# Viscosity sum rules of the electron gas: limits and scaling

## Conventions and dimensions

**Student:** A viscosity measures dissipation and a modulus measures stored energy. Why should an integral of one fix the other?

**Lecturer:** They are two parts of one causal response. Take the unpolarised, isotropic electron fluid on a neutralising background, in its ground state until we introduce a temperature $T$. Use Hartree units, $\hbar=m=e^2/4\pi\varepsilon_0=k_B=1$, with

$$n=\frac{3}{4\pi r_s^3},\qquad k_F=\frac{\kappa}{r_s},\qquad \kappa=\left(\frac{9\pi}{4}\right)^{1/3},\qquad E_F=\frac{k_F^2}{2}.$$

Let $t$ and $u$ be the kinetic and interaction energies per electron, and $\epsilon=t+u$. Apply a small oscillating strain, with time derivatives replaced by $-i\omega$. Let its wave number $q$ go to zero before $\omega$ does, and leave the macroscopic electrostatic field out of the stress. The complex shear and bulk moduli are

$$\tilde\mu=\mu(\omega)-i\omega\eta(\omega),\qquad \tilde K=K(\omega)-i\omega\zeta(\omega),$$

where $\mu$, $K$ and the viscosities $\eta$, $\zeta$ are real.

**Student:** How much follows from dimensions alone?

**Lecturer:** Density, mass and $\hbar$ supply one energy, $E_F$. Charge, frequency and temperature then enter through $r_s$, $\omega/E_F$ and $T/E_F$. A modulus is $nE_F$ times a function of these three, and a viscosity is $\hbar n$ times another. At $T=0$ the frequency integral of a viscosity is therefore $nE_F$ times a function of $r_s$.

## The sum rules

**Student:** Then the work lies in finding that function.

**Lecturer:** In coordinates that move with a strain $\gamma$, the Hamiltonian is $H+\gamma H_1+\tfrac12\gamma^2H_2$. The stress is its derivative with respect to $\gamma$, divided by the unstrained volume $V$. For either pair $(M,\nu)=(\mu,\eta)$ or $(K,\zeta)$, Kubo's formula gives

$$\tilde M(\omega)=M_\infty-\frac2\pi\int_0^\infty\frac{\omega'^2\,\nu(\omega')\,d\omega'}{\omega'^2-(\omega+i0)^2},\qquad M_\infty=\frac{\langle H_2\rangle}{V},\tag{1}$$

$$\nu(\omega)=\frac{\pi}{V\omega}\sum_{j\ne0}|\langle j|H_1|0\rangle|^2\,\delta(\omega-\omega_j)\ge0,\tag{2}$$

with excitation energies $\omega_j$. Setting $\omega=0$ in (1) yields

$$\frac2\pi\int_0^\infty\eta\,d\omega=\mu_\infty-\mu(0)\equiv\Delta\mu,\qquad \frac2\pi\int_0^\infty\zeta\,d\omega=K_\infty-K(0)\equiv\Delta K.\tag{3}$$

By (2), $\mu_\infty\ge\mu(0)$ and $K_\infty\ge K(0)$.

**Student:** But $M_\infty$ is an expectation value in a wave function that we don't know.

**Lecturer:** Isotropy reduces it to $t$ and $u$. Stretch the axes by $\lambda_1,\lambda_2,\lambda_3$, carrying the frozen wave function and the background along. The energy per electron becomes

$$\frac t3\sum_a\lambda_a^{-2}+u\left\langle(\lambda_1^2x^2+\lambda_2^2y^2+\lambda_3^2z^2)^{-1/2}\right\rangle,$$

averaged over unit vectors $(x,y,z)$. A dilation has $\lambda_a^3=1+\gamma$ and gives $t(1+\gamma)^{-2/3}+u(1+\gamma)^{-1/3}$. A shear has stretches $e^{\gamma/2},e^{-\gamma/2},1$. With $\langle x^2\rangle=1/3$ and $\langle(x^2-y^2)^2\rangle=4/15$, it gives $t(1+\gamma^2/3)+u(1-\gamma^2/15)$ to second order. Differentiate twice and multiply by $n$:

$$\mu_\infty=n\left(\frac{2t}{3}-\frac{2u}{15}\right),\qquad K_\infty=n\left(\frac{10t}{9}+\frac{4u}{9}\right).\tag{4}$$

## The bulk weight

**Student:** A slow compression also scales all lengths. Why isn't $K(0)$ the same as $K_\infty$?

**Lecturer:** In a slow compression the wave function adjusts, and we take it to follow the ground state. Then $K(0)=n^2\,d^2(n\epsilon)/dn^2$, or

$$K(0)=\frac n9\left(r_s^2\epsilon''-2r_s\epsilon'\right),$$

where primes on energies mean $d/dr_s$. With lengths measured in units of $r_s$, the operator $r_s^2H$ is a fixed kinetic term plus $r_s$ times a fixed interaction. The Hellmann–Feynman theorem gives $u=(r_s^2\epsilon)'/r_s$, and so $t=-(r_s\epsilon)'$. Equation (4) becomes $K_\infty=-n(2\epsilon+6r_s\epsilon')/9$. Subtracting,

$$\Delta K=-\frac n9\,(r_s^2\epsilon)''.\tag{5}$$

Positivity of the bulk weight is thus concavity of the ground-state energy in the coupling constant. A term $c\,r_s^{-p}$ in $\epsilon$ contributes

$$\frac n9\,(p-1)(2-p)\,c\,r_s^{-p}\tag{6}$$

to $\Delta K$. The free kinetic energy has $p=2$ and exchange has $p=1$, so both drop out. The whole bulk weight comes from correlation.

## High density

**Student:** Then what survives as $r_s\to0$?

**Lecturer:** Use the Gell-Mann–Brueckner expansion, taken to be differentiable term by term:

$$\epsilon=\frac{3k_F^2}{10}-\frac{3k_F}{4\pi}+A\ln r_s+B+\dots,\qquad A=\frac{1-\ln2}{\pi^2},$$

with $B$ a constant. It gives

$$\frac{\mu_\infty}{n}=\frac{k_F^2}{5}+\frac{k_F}{10\pi}+\frac{14A}{15}\ln\frac1{r_s}+O(1),$$

$$\frac{K(0)}{n}=\frac{k_F^2}{3}-\frac{k_F}{3\pi}-\frac A3+\dots,\qquad \frac{\Delta K}{n}=\frac{2}{9}\left[A\left(\ln\frac1{r_s}-\frac{3}{2}\right)-B\right]+\dots$$

Hence $\Delta K/K(0)$ vanishes as $\tfrac{2}{3}(A/\kappa^2)\,r_s^2\ln(1/r_s)$. Exchange cancels the kinetic term of $K(0)$ at $r_s=\pi\kappa$, which is 6.03. It equals the kinetic term of $\mu_\infty$ at twice that value, 12.1.

**Student:** I object to the shear result. A fluid has $\mu(0)=0$, so your rule assigns the weight $nk_F^2/5$ to free electrons, which cannot dissipate.

**Lecturer:** With our order of limits, $\mu(0)$ is finite at $T=0$. Assume a normal Fermi liquid. A shear displaces its Fermi surface by $\delta k=-\tfrac12\gamma k_F(\hat k_x^2-\hat k_y^2)$, and the collision rate at that surface vanishes. Landau's theory assigns the distortion an energy density

$$\tfrac12N_0v_F^2\langle\delta k^2\rangle\left(1+\frac{F_2}{5}\right),\qquad N_0=\frac{3n}{k_Fv_F},\qquad v_F=\frac{k_F}{1+F_1/3}.$$

Here $F(\xi)=\sum_lF_lP_l(\xi)$ is the dimensionless spin-symmetric quasiparticle interaction, and $\xi$ is the cosine of the angle between the momenta. Equating the energy density to $\tfrac12\mu(0)\gamma^2$ gives

$$\mu(0)=\mu_L=\frac{nk_F^2}{5}\,R,\qquad R=\frac{1+F_2/5}{1+F_1/3}.\tag{7}$$

Free electrons have $R=1$ and $\Delta\mu=0$.

**Student:** That leaves the exchange term $nk_F/10\pi$. It is first order in the interaction, whereas (2) starts at second order.

**Lecturer:** It cancels too. To first order $F(\xi)=-1/[\pi k_F(1-\xi)]$. Each $F_l$ diverges, but the combination in $R$ is finite:

$$R-1=\frac12\int_{-1}^1F\,(P_2-P_1)\,d\xi=\frac1{2\pi k_F}.$$

This adds $nk_F/10\pi$ to $\mu_L$. Thus $\Delta\mu/nE_F$ has neither a constant term nor a term linear in $r_s$.

## Low density and the crossover

**Student:** A small-$r_s$ expansion won't give me numbers for a metal.

**Lecturer:** For that we adopt a model of the uniform fluid at all $r_s$. Its correlation energy is

$$\epsilon_c=-AL,\qquad L=\ln\left(1+\frac b{r_s}\right),$$

with the assumed value $b$ = 7. This keeps the high-density logarithm. Writing $Y=b/(r_s+b)$, we find

$$t=\frac{3k_F^2}{10}+A(L-Y),\qquad u=-\frac{3k_F}{4\pi}-AL-A(L-Y),$$

$$\frac{K(0)}n=\frac{k_F^2}3-\frac{k_F}{3\pi}-\frac A9(4Y-Y^2),$$

$$\Delta K=\frac{2An}{9}\,S,\qquad S=L-Y-\frac{Y^2}{2}=\sum_{j\ge3}\frac{Y^j}{j}.\tag{8}$$

The series follows from $L=-\ln(1-Y)$ and shows that the model obeys positivity at every density. Its limits are

$$S\simeq\ln\frac b{r_s}-\frac32+\frac{3r_s}{b}\quad(r_s\ll b),\qquad S\simeq\frac{b^3}{3r_s^3}\left(1-\frac{9b}{4r_s}\right)\quad(r_s\gg b),$$

so the crossover scale is $r_s=b$. At large $r_s$ the energy is $-a/r_s+d/r_s^2+\dots$, with $a=3\kappa/4\pi+Ab$ and $d=3\kappa^2/10+Ab^2/2$. Therefore

$$\frac{\mu_\infty}n\simeq\frac{2a}{15r_s}+\frac{2d}{3r_s^2},\qquad \frac{K_\infty}n\simeq\frac{K(0)}n\simeq-\frac{4a}{9r_s}+\frac{10d}{9r_s^2}.$$

**Student:** I don't trust that inverse cube. You chose the function that produced it.

**Lecturer:** The exponent belongs to the model. Suppose instead that $\epsilon$ contains a zero-point term proportional to the plasma frequency $\omega_p=\sqrt{3/r_s^3}$. By (6), such a term $c\,r_s^{-3/2}$ contributes $\tfrac{1}{4}(n/9)\,c\,r_s^{-3/2}$, which decays more slowly. In both cases the leading $1/r_s$ energy carries no bulk weight, and $\mu_\infty/|K_\infty|\to3/10$.

**Student:** Your bulk moduli also turn negative. Doesn't that violate positivity?

**Lecturer:** Positivity constrains their difference. In the model $K(0)$ changes sign at $r_s$ = 5.14, and $K_\infty$ does so later, at 5.23. A longitudinal wave on a fixed background also feels the macroscopic field, which adds $4\pi n^2/q^2$ to its stiffness. That positive term dominates as $q\to0$.

## High frequency

**Student:** You integrated to infinity without showing how the spectra decay.

**Lecturer:** Take $\omega\gg E_F$ and $\omega\gg1$. Assume that the energy goes to one close pair, which leaves in a plane wave of relative momentum $k=\sqrt\omega$. The relative Hamiltonian is $-\nabla^2+1/r$. If the initial pair amplitude at contact is $\psi_0$, the Schrödinger equation gives it the large-$k$ Fourier component $-4\pi\psi_0/k^4$.

For a dilation, $H_1=-\tfrac{2}{3}H+\tfrac{1}{3}U$, where $U$ is the interaction operator. Since $H$ causes no transitions, the amplitude is $4\pi\psi_0/3k^2$.

For a shear, the kinetic part of $H_1$ is $-(k_x^2-k_y^2)$ and gives $4\pi\psi_0(k_x^2-k_y^2)/k^4$. Differentiating the strained potential $4\pi/(e^{-\gamma}k_x^2+e^{\gamma}k_y^2+k_z^2)$ gives the same amount again.

Per unit volume, the sum of $|\psi_0|^2$ over pairs is $\tfrac{1}{2}n^2g(0)$, with $g$ the pair distribution function. The density of final states is $\sqrt\omega/4\pi^2$. Averaging over directions in (2),

$$\nu\simeq\frac{C_\nu}{\omega^{5/2}},\qquad C_\zeta=\frac{2\pi}{9}n^2g(0),\qquad C_\eta=\frac{32\pi}{15}n^2g(0).\tag{9}$$

Both integrals converge, and $\zeta/\eta$ tends to $C_\zeta/C_\eta$ = 0.104, independently of density.

**Student:** So each modulus climbs steadily from $M(0)$ to $M_\infty$?

**Lecturer:** It overshoots. Insert (9) in (1) and use the principal value $\mathrm P\!\int_0^\infty x^{-1/2}(x^2-1)^{-1}dx=-\pi/2$. The leading correction is positive:

$$M(\omega)\simeq M_\infty+C_\nu\,\omega^{-3/2}.$$

The sum rule also limits how far down the tail can reach. Its weight above a frequency $\Omega$ is $4C_\nu/(3\pi\Omega^{3/2})$, which would exhaust the total weight $\Delta M$ at

$$\omega_*=\left(\frac{4C_\nu}{3\pi\,\Delta M}\right)^{2/3}.\tag{10}$$

Because $\nu\ge0$, the power law cannot continue unchanged below $\omega_*$. At high density $g(0)$ tends to its free value $1/2$, so the bulk $\omega_*$ scales as $E_F/[\ln(1/r_s)]^{2/3}$.

## Low frequency and temperature

**Student:** At any positive temperature collisions relax the Fermi surface, and $\mu(0)$ really is zero. Does the weight jump?

**Lecturer:** It does, by $\mu_L$. Thermal averaging preserves (1) and (3). For $T\ll E_F$, keep the ground-state values of $\mu_\infty$ and $\mu_L$, and let the distortion decay with a single time $\tau$. The constant $\mu_L$ is then replaced by $-i\omega\tau\mu_L/(1-i\omega\tau)$, which adds a peak

$$\eta_{\rm peak}=\frac{\mu_L\tau}{1+\omega^2\tau^2},\qquad \frac2\pi\int_0^\infty\eta_{\rm peak}\,d\omega=\mu_L.$$

For $\omega\tau\ll1$ the peak is $\mu_L\tau(1-\omega^2\tau^2+\dots)$. For $\omega\tau\gg1$ it is $(\mu_L/\omega^2\tau)(1-1/\omega^2\tau^2+\dots)$. Viscous flow crosses over to elastic response at $\omega\tau=1$.

Take the Fermi-liquid rate $1/\tau=\alpha T^2/E_F$, with the assumed coefficient $\alpha$ = 1. The peak's height grows as $T^{-2}$ and its width shrinks as $T^2$, at fixed area. Integrating before letting $T\to0$ gives $\mu_\infty$. Letting $T\to0$ first loses the peak and gives $\mu_\infty-\mu_L$.

## Numbers at the density of lithium

**Student:** Where does lithium fall?

**Lecturer:** Take its given density parameter, $r_s$ = 3.25, and the assumed values $R$ = 1 and $g(0)$ = 0.1. The results describe the homogeneous model at that density.

| Quantity | Value |
|---|---|
| $n$ | 4.69 × 10²² cm⁻³ |
| $E_F$ | 4.74 eV |
| $\hbar\omega_p$ | 8.04 eV |
| $t$ | 3.24 eV |
| $u$ | −5.20 eV |
| $K_\infty$ | 9.69 GPa |
| $K(0)$ | 9.36 GPa |
| $\Delta K$ | 0.329 GPa |
| $\mu_\infty$ | 21.5 GPa |
| $\mu_L$ | 14.3 GPa |
| $\Delta\mu$ at $T=0$ | 7.19 GPa |
| $\hbar\omega_*$, bulk | 6.92 eV |
| $\hbar\omega_*$, shear | 4.00 eV |

At 300 K the relaxation time is 4.67 ps. The peak has height 0.0667 Pa s and half-width $\hbar/\tau$ = 0.141 meV, and it holds 66 percent of the shear weight.

**Student:** Could I have skipped (8) and used one of its limits?

**Lecturer:** Here $r_s/b$ = 0.46, inside the crossover. The leading logarithm overestimates $S$ by a factor of 3.3, and the leading inverse cube by a factor of 14.

The reduced bulk weight $S=9\Delta K/2An$ is plotted against $r_s$ for $b$ = 7, together with its three-term high-density form and the leading inverse cube. It stays positive as it turns from a slow logarithmic decrease to an $r_s^{-3}$ decay. Each limit approaches the full curve from above at its own end, and lithium lies in the crossover, where neither is accurate.

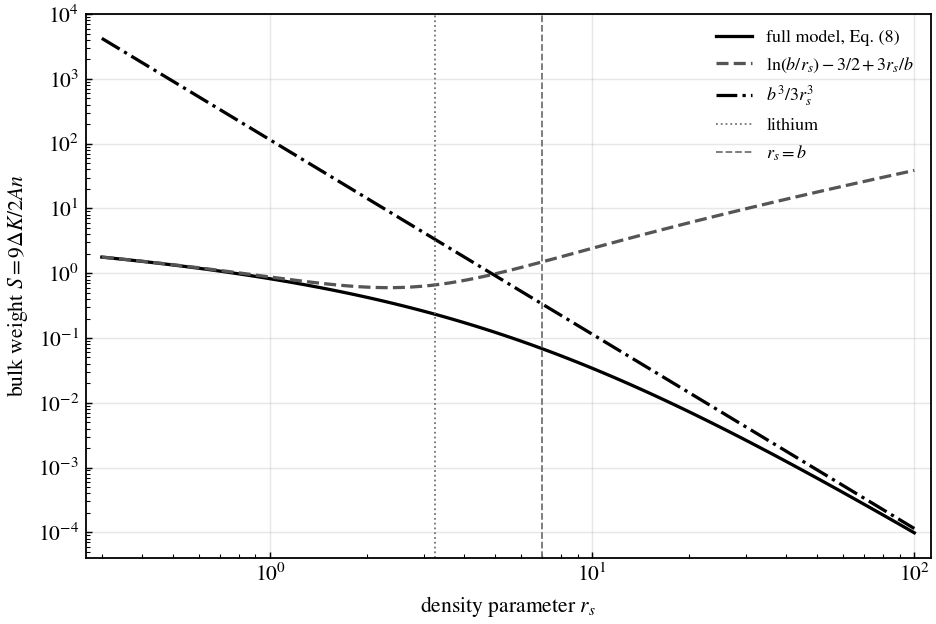

**Student:** And which conclusions survive if your $R$ is wrong?

**Lecturer:** The bulk weight does not involve $R$, and it remains 3.4 percent of $K_\infty$. The total shear weight at small positive temperature remains $\mu_\infty$. What $R$ sets is the division of that weight between the peak and the rest of the spectrum. Since the rest cannot be negative, (3) and (7) require

$$\frac{1+F_2/5}{1+F_1/3}\le\frac{5\mu_\infty}{nk_F^2},$$

and the model energy puts this bound at 1.50.